**Subject: Substrate thickness for the 45 mm disks**

Hi Leila,

Order the 45 mm radius disks at 470 µm. That meets both of your conditions: at least 20 µm of edge deflection, and no more than 0.1 % correction to the film force from Stoney's formula.

You can check this along the top edge of the map. The dashed line sets the thinnest disk you can use and the 20 µm line the thickest; 470 µm sits near the middle of that window.

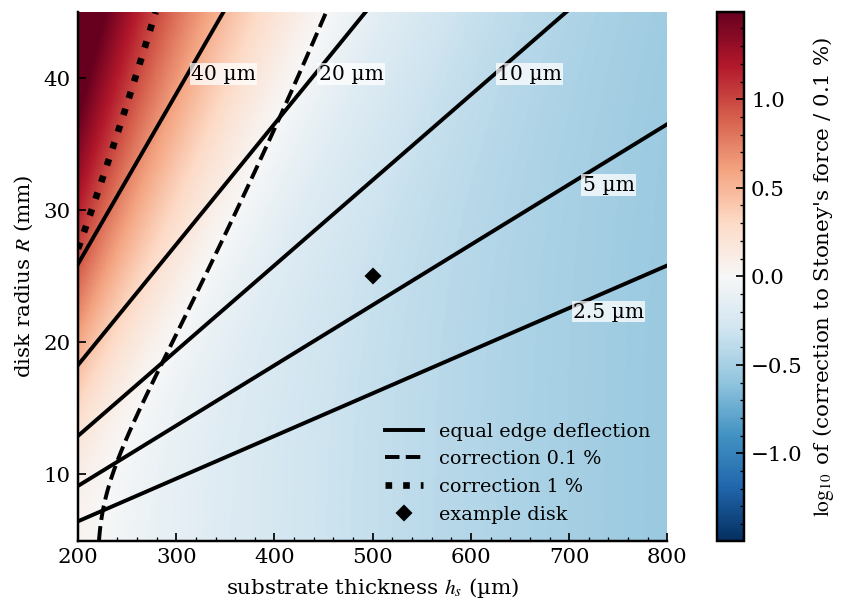

If you'd like smaller disks, follow those two lines down to where they cross. The radius there is the smallest that will do, and it leaves you no freedom in thickness. Below it, any disk that bends by 20 µm breaks the 0.1 % limit.

A larger disk helps only if it is also thicker. Part of the correction comes from the film's finite thickness, and part from stretching the disk as it bends into a cap. The first falls as the substrate thickens; the second depends on deflection divided by thickness. Moving up the 20 µm line therefore reduces both. Increasing the radius at fixed thickness takes you straight up into the red instead.

The map is calculated for a model film: 100 nm thick, with a force of 160 N/m, on an elastically isotropic substrate with a biaxial modulus of 200 GPa, close to silicon. A different film force would shift the lines, so tell me if yours changes.

Please also measure the thickness of each disk. Stoney's force scales as thickness squared, so holding that error to 0.1 % means knowing the thickness to 0.05 %, or about 0.2 µm in 470 µm. The substrate modulus enters linearly and needs to be known to 0.1 % for the same accuracy. Without that, the supplier's tolerances will matter more than the correction on this map.

Best,
Tomasz